Student: A levitated rotor has no bearing to carry heat away. If argon rubs on it all day, what stops the temperature from climbing?

Lecturer: The gas that heats it also cools it. Let stationary walls at temperature Tₛ send molecules of mass m to a rotor surface that moves tangentially at speed U. Let the flow be free-molecular and the molecules accommodate fully on the surface. With gas exchange as the sole heat path, the rotor settles at Tᵣ, where

Tᵣ − Tₛ = [(γ − 1)/(γ + 1)] mU²/k.

Here k is Boltzmann's constant and γ = cₚ/cᵥ, with both heat capacities counted per molecule and taken as constant between Tₛ and Tᵣ. For an ideal gas cₚ = cᵥ + k, so cᵥ = k/(γ − 1).

Student: There is no pressure in that. Twice the gas means twice the friction, so I expect a hotter rotor.

Lecturer: Twice the gas also carries off twice the heat. We'll derive it in two ways, and you can watch the pressure cancel in each.

FIRST ROUTE: VELOCITY AVERAGES IN THE FRAME OF THE SURFACE

Lecturer: Take a small surface element and the inertial frame that moves with it at this instant. The element is at rest there, so the forces from the drive and from the rest of the rotor do no work on it. Its heating is the energy brought by arriving molecules minus the energy taken by leaving ones.

Let x point along the motion, y across it, and z along the surface normal. In the laboratory frame an arriving molecule has velocity (cₓ, c_y, c_z). The arrivals are the one-way stream of a stationary Maxwellian gas at Tₛ. In the frame of the element the x component becomes cₓ − U, and the kinetic energy is

½m(cₓ² + c_y² + c_z²) − mUcₓ + ½mU².

Student: Then I average. A gas molecule has 3kTₛ/2, the middle term vanishes, and argon gives 3k(Tᵣ − Tₛ)/2 = mU²/2. That is mU²/(3k), not your formula.

Lecturer: You averaged over molecules in a volume. We need the average over molecules that hit the surface, and a molecule with a large normal speed hits more often. Each normal speed w = |c_z| therefore carries an extra weight w. With a = m/(2kTₛ),

∫₀^∞ w³ exp(−aw²) dw = 1/(2a²),
∫₀^∞ w exp(−aw²) dw = 1/(2a).

The ratio is the mean of w², which is 1/a = 2kTₛ/m. The normal motion thus brings kTₛ per arrival, rather than kTₛ/2.

Student: And the tangential motion? Doesn't the moving surface sweep up more molecules from the front?

Lecturer: The rate of arrival depends on the velocity along the normal, and a tangential motion leaves that unchanged. So cₓ and c_y keep their ordinary Gaussian weights. They contribute kTₛ/2 each, and the mean of cₓ is zero. The average kinetic energy per arrival is

kTₛ + kTₛ/2 + kTₛ/2 + ½mU² = 2kTₛ + ½mU².

Student: What about a gas whose molecules rotate?

Lecturer: The heat capacity cᵥ contains 3k/2 from translation, so the internal motion holds (cᵥ − 3k/2)T, apart from a constant that cancels in the balance. Internal energy is independent of velocity in the equilibrium gas, so the weight w does not alter it. The thermal energy per arrival becomes

2kTₛ + (cᵥ − 3k/2)Tₛ = (cᵥ + k/2)Tₛ.

Full accommodation means that the leaving molecules form the one-way stream of a gas at Tᵣ which is at rest relative to the surface. The same averages give (cᵥ + k/2)Tᵣ per departure, without a term in U.

Let Φ be the number of arrivals per area and time. Nothing accumulates on the surface, so Φ is also the rate of departure. The heat gained per area and time is

Q = Φ[½mU² − (cᵥ + k/2)(Tᵣ − Tₛ)].

Setting Q = 0 removes Φ:

Tᵣ − Tₛ = mU²/(2cᵥ + k).

Since cᵥ = k/(γ − 1), the denominator is k[2/(γ − 1) + 1] = k(γ + 1)/(γ − 1). That is the stated result.

Student: Is that temperature a ceiling? Couldn't a cold rotor warm up and overshoot?

Lecturer: Look at the sign of Q. It is positive below the limit and negative above it. With U, Φ and the rotor's heat capacity constant, Q falls linearly with Tᵣ, so the distance to the limit decays exponentially. A rotor that starts at Tₛ approaches the limit from below and does not cross it.

Student: Give me argon numbers.

Lecturer: Take walls at 300 K and a thin rim whose whole exposed surface moves at 300 m/s. The atomic mass is 39.95 amu. We let the atoms carry translational thermal energy alone, so cᵥ = 3k/2, γ = 5/3 and the prefactor is 1/4. The limiting rise is 108 K, which puts the rotor at 408 K. Your volume average would have given a rise of 144 K.

SECOND ROUTE: DRIVE WORK AND A THERMODYNAMIC DERIVATIVE

Student: I distrust the moving frame. The drag power is force times speed, and that has mU² in it, not half of it.

Lecturer: Then stay in the laboratory and start from the drag. Arriving molecules have zero mean tangential momentum. Leaving molecules have mean tangential momentum mU. The surface hands over mU per molecule, so the drag force per area is ΦmU. To hold the speed constant, the drive supplies work ΦmU² per area and time, or mU² per molecule.

Student: So all of mU² becomes heat in the rotor?

Lecturer: No. Write e(T) for the mean energy per molecule in a one-way stream from a gas at rest at temperature T. In the laboratory a leaving molecule has its thermal velocity plus U along x. The cross term averages to zero, so it carries e(Tᵣ) + ½mU². In the steady state the rotor's energy is constant, and what enters equals what leaves:

e(Tₛ) + mU² = e(Tᵣ) + ½mU².

Therefore

e(Tᵣ) − e(Tₛ) = ½mU².

Half of the drive work leaves as ordered motion of the gas. The other half leaves as thermal energy.

Student: Now you'll bring back the integrals with the weight w.

Lecturer: We can get e(T) from thermodynamics instead. Consider an ideal gas at temperature T and chemical potential μ, and let J be its one-way flux through a plane. Each one-molecule state i with energy εᵢ and normal speed wᵢ towards the plane contributes in proportion to

wᵢ exp(λ − βεᵢ), where β = 1/(kT) and λ = μ/(kT).

Differentiate ln J with respect to β at fixed λ. Each term in the sum acquires a factor −εᵢ, so

−(∂ ln J/∂β) at fixed λ = Σ εᵢwᵢ exp(−βεᵢ) / Σ wᵢ exp(−βεᵢ) = e(T).

The right side is the mean energy of the molecules that cross. Because dβ = −dT/(kT²), this is the same as

e(T) = kT² (∂ ln J/∂T) at fixed λ.

Student: That moves the problem to J.

Lecturer: And J is known from the Hertz–Knudsen law for an equilibrium ideal gas, J = p/√(2πmkT). Hence

∂ ln J/∂T = ∂ ln p/∂T − 1/(2T).

For the pressure, use the Gibbs–Duhem relation dp = η dT + n dμ, where η is entropy per volume and n is number density. At fixed λ we have μ = λkT, so dμ = μ dT/T. This gives

∂p/∂T = (Tη + nμ)/T = nh/T,

where h is the enthalpy per molecule. The last step uses the Euler relation: Tη + nμ equals energy density plus pressure, which is nh. Dividing by p = nkT gives ∂ ln p/∂T = h/(kT²). Now insert it:

e(T) = kT²[h/(kT²) − 1/(2T)] = h − kT/2.

Student: So the gas that crosses carries its enthalpy, less kT/2. Does that agree with 2kT for argon?

Lecturer: With h = 5kT/2 it gives 5kT/2 − kT/2 = 2kT. For the general gas with constant heat capacity, the enthalpy difference is cₚ(Tᵣ − Tₛ), and cₚ = γk/(γ − 1). The work balance becomes

[γ/(γ − 1) − 1/2] k(Tᵣ − Tₛ) = ½mU².

The bracket equals (γ + 1)/[2(γ − 1)]. Multiplying by 2(γ − 1)/[(γ + 1)k] gives

Tᵣ − Tₛ = [(γ − 1)/(γ + 1)] mU²/k.

The flux was common to every term, so the pressure has cancelled again.

RADIATION AND THE SPREAD OF SPEEDS

Student: A warm rotor also radiates. Where does that enter?

Lecturer: Let it exchange radiation with surroundings at Tₛ, with net loss εσ(Tᵣ⁴ − Tₛ⁴) per area. Here σ is the Stefan–Boltzmann constant and ε an effective emissivity. The steady state now requires

Φ[½mU² − (cᵥ + k/2)(Tᵣ − Tₛ)] = εσ(Tᵣ⁴ − Tₛ⁴).

At Tᵣ = Tₛ the left side is positive and the right side zero. At the gas limit the left side is zero and the right side positive. The left side falls with Tᵣ and the right side rises, so they meet once, between those temperatures. Radiation lowers the rotor temperature below the gas limit.

Student: But now Φ no longer cancels.

Lecturer: Right, and the pressure returns with it. Write Φ = p/√(2πmkTₛ), where p is the pressure of stationary argon at Tₛ that would send the same flux. With an assumed effective emissivity of 0.3, the rim of our example has these temperature rises:

p = 0.05 Pa: Tᵣ − Tₛ = 1.90 K
p = 0.5 Pa: Tᵣ − Tₛ = 15.5 K
gas exchange alone: Tᵣ − Tₛ = 108 K

These are results of the model with that emissivity. Your first instinct, that more gas makes a hotter rotor, holds here because, at a given Tᵣ, the radiative loss does not grow with Φ.

The rim speed U is now varied, with argon, walls at 300 K and an effective emissivity of 0.3 held fixed. At every speed shown, radiation keeps the rise below that for gas exchange alone, and the rise at 5 Pa comes closer to this limit than the rise at 0.5 Pa.

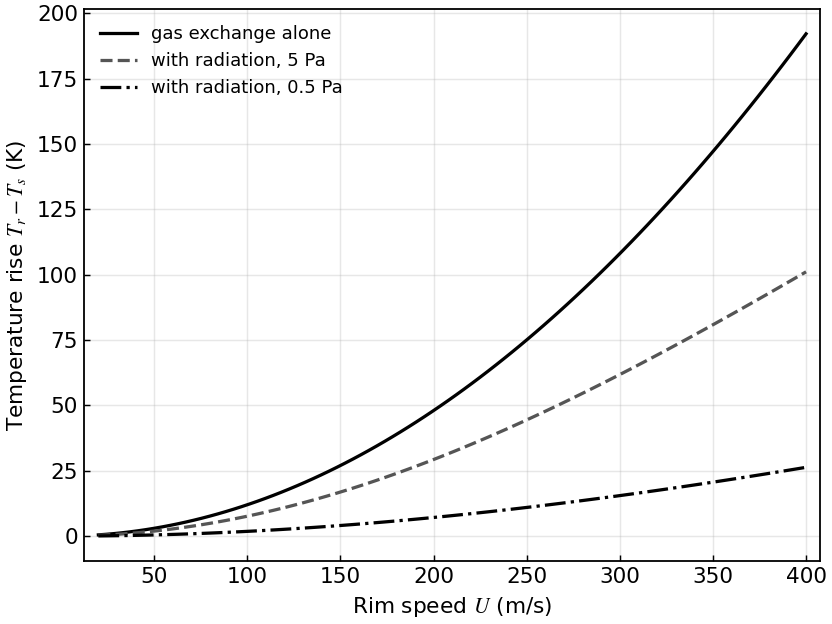

Student: And if the rotor is a disc rather than a rim? Its centre hardly moves.

Lecturer: Let the disc be isothermal and receive the same Φ everywhere on its faces, and neglect its edge. Without radiation, the sum of Q over the faces must vanish, so U² is replaced by its area average. For rim speed U and radius a, that average is

(1/πa²) ∫₀^a (Ur/a)² 2πr dr = U²/2.

The disc's limiting rise is half that of the thin rim, or 54.1 K for argon at our rim speed. Using the rim speed in the formula gives an upper bound for the disc.

WHAT EACH ROUTE ASSUMES

Student: Before I believe either route, tell me what you put in.

Lecturer: Both routes share these premises:

1. Molecules cross between wall and rotor without colliding with one another, and each meets a stationary wall between visits to the rotor.
2. The arrivals form the one-way stream of an equilibrium gas at Tₛ with no mean tangential velocity.
3. Accommodation is complete in momentum, translational energy and internal energy. Molecules leave from the place where they arrived, and none accumulate.
4. The surface velocity is tangential, as on a body of revolution turning about its axis.
5. The drive deposits no heat in the rotor, and the gas heat capacities are constant between Tₛ and Tᵣ.

The first route adds the explicit Maxwellian velocity distribution and the independence of internal energy from velocity. It obtains the heating from energy carried in the frame of the surface, and it needs no value for the drag.

The second route adds a constant rotor speed, with drive work equal to drag work. It takes the Hertz–Knudsen law, the Gibbs–Duhem relation and Boltzmann weights for the states of a classical ideal gas. It needs no separate treatment of internal motion, because the enthalpy already contains it.

Student: What if the drive does heat the rotor?

Lecturer: Add a heating rate q per area to the gas balance without radiation. Then Q + q = 0, and the rise grows by q/[Φ(cᵥ + k/2)]. The gas-friction limit no longer bounds the temperature, and the added term depends on pressure through Φ.